## Appendix: Centred illumination and the parity of the first-order overlay signal

### Where the assumption enters

Two gratings of equal pitch $P$ lie one above the other. Their lines run along $y$, the media are isotropic and non-magnetic, and each profile is mirror-symmetric in $x$. The overlay $e$ is the displacement of the top grating along $+x$ from the position in which the mirror planes coincide.

A source point has the direction sines $(s,t)$ along $x$ and $y$. Its light is unpolarised and incoherent with that of other points. Order $m$ leaves with the sines $(s+m\lambda/P,\,t)$, and $R_m(s,t;e)$ is its efficiency, summed over output polarisations. All light in the orders $\pm1$ is collected.

Reflection in the mirror plane of the bottom grating reverses $s$, $m$ and $e$. Maxwell's equations keep their form under this reflection and unpolarised light stays unpolarised, so the full solution, with all multiple scattering, obeys

$$R_{+1}(s,t;e)=R_{-1}(-s,t;-e).$$

This step does not depend on the angular distribution of the source. The angular distribution enters in the next one, through the source weight $w(s,t)$ in $I_{\pm1}(e)=\int w\,R_{\pm1}\,ds\,dt$. If $w(s,t)=w(-s,t)$, as for an annulus centred on the axis, the substitution $s\to-s$ gives $I_{+1}(e)=I_{-1}(-e)$.

The asymmetry $A=I_{+1}-I_{-1}$ is then odd in $e$. It also has period $P$, so it is a sine series in $2\pi e/P$ and vanishes at $e=0$ and $e=P/2$.

### The first correction

Let the annulus be decentred by $\delta$ along $x$, so that its weight is $w(s-\delta,t)$ with $w$ still even in $s$. Reflection turns $\delta$ into $-\delta$, and the parity relation becomes

$$A(e;\delta)=-A(-e;-\delta).$$

Let $R_{\pm1}$ be smooth over the annulus. Then $A(e;\delta)=A_0(e)+\delta\,B(e)+O(\delta^2)$, where $A_0$ is odd in $e$ and $B$ is even. The first correction is therefore a cosine series, in which a constant term is allowed.

Shifting the source by $\delta$ is equivalent to evaluating $R_{\pm1}$ at $s+\delta$ under the centred weight. With the mirror relation this gives

$$B(0)=2\int w\,\partial_sR_{+1}\,ds\,dt,\qquad A_0'(0)=2\int w\,\partial_eR_{+1}\,ds\,dt,$$

both taken at $e=0$. For $A_0'(0)\neq0$ the zero at the origin moves to

$$e_0=-\delta\,\frac{\int w\,\partial_sR_{+1}\,ds\,dt}{\int w\,\partial_eR_{+1}\,ds\,dt}+O(\delta^2).$$

### Size for an annular source

The pitch is $P$ = 600 nm. The rest is a model with assumed parameters: wavelength $\lambda$ = 400 nm, a gap of thickness $h$ = 300 nm and index $n$ = 1.5 between the gratings, and a thin annulus of radius $\rho$ = 0.2 in direction sine, decentred by $\delta$ = 0.01. The assumed collection aperture of 0.95 admits both first orders in full, and they do not overlap the zeroth order.

Each grating is assumed to scatter once, with real positive amplitudes $a$ (top) and $b$ (bottom) that are independent of direction and equal for both orders. With the time factor $e^{-i\omega t}$, displacement of the top grating multiplies its order $+1$ by $e^{-2\pi i e/P}$. Hence

$$R_{+1}=a^2+b^2+2ab\cos\!\left(\varphi+\frac{2\pi e}{P}\right),$$

$$\varphi(s,t)=\frac{2\pi h}{\lambda}\left[\sqrt{n^2-s^2-t^2}+\sqrt{n^2-(s+\lambda/P)^2-t^2}\right].$$

Let $\langle\cdot\rangle$ be the mean over the centred annulus, $s=\rho\cos\psi$ and $t=\rho\sin\psi$. Inserting the derivatives of $R_{+1}$ gives

$$e_0=-\frac{P\,\delta}{2\pi}\,\frac{\langle\sin\varphi\;\partial_s\varphi\rangle}{\langle\sin\varphi\rangle}.$$

The amplitudes $a$ and $b$ cancel. For $\rho\to0$ the means reduce to their values on the axis, where $\partial_s\varphi=-(2\pi h/P)/\sqrt{n^2-(\lambda/P)^2}$, and

$$e_0\to\frac{h\,\delta}{\sqrt{n^2-(\lambda/P)^2}}.$$

The annulus radius $\rho$ is varied in the plot of the first-order zero shift $e_0$, with $P$ = 600 nm, $\lambda$ = 400 nm, $h$ = 300 nm, $n$ = 1.5 and $\delta$ = 0.01 held fixed. The shift starts at the on-axis limit and falls increasingly below it as the annulus widens, to 1.86 nm at $\rho$ = 0.2.

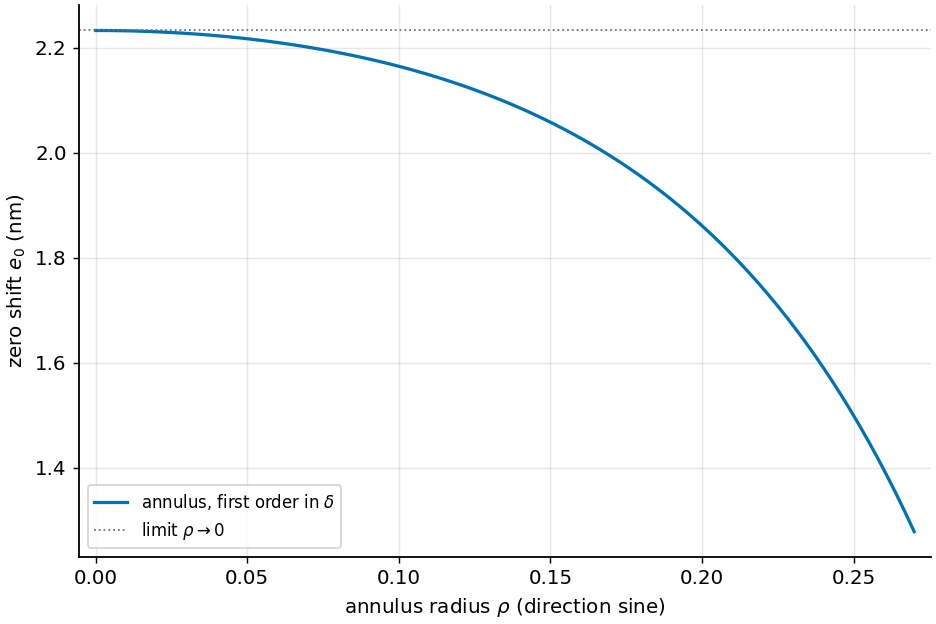

| Quantity in the model | Value |
|---|---|
| Zero shift $e_0$, annulus, first order in $\delta$ | 1.86 nm |
| Zero shift, annulus, root of $A(e;\delta)$ without expansion | 1.86 nm |
| Zero shift, limit $\rho\to0$ | 2.23 nm |
| $A(0;\delta)$ relative to the sine amplitude, first order | 1.95 % |

To first order the model signal is

$$A=-4ab\,\langle\sin\varphi\rangle\left[\sin\frac{2\pi e}{P}-\frac{2\pi e_0}{P}\cos\frac{2\pi e}{P}\right],$$

so the zero at $P/2$ moves by the same $e_0$. If the shift is to stay at an assumed budget of 0.1 nm, the linear result requires a decentring of 5.37 × 10⁻⁴.

### Removing the correction

Rotating the target by 180° about the surface normal changes $e$ to $-e$ and leaves the source in place. The half-difference of the two readings,

$$\tfrac12\left[A(e;\delta)-A(-e;\delta)\right],$$

is odd in $e$ and has period $P$. Its zeros at $e=0$ and $e=P/2$ therefore hold for any $\delta$. By the relation $A(e;\delta)=-A(-e;-\delta)$ it is even in $\delta$, so decentring changes its sine coefficients from second order onward.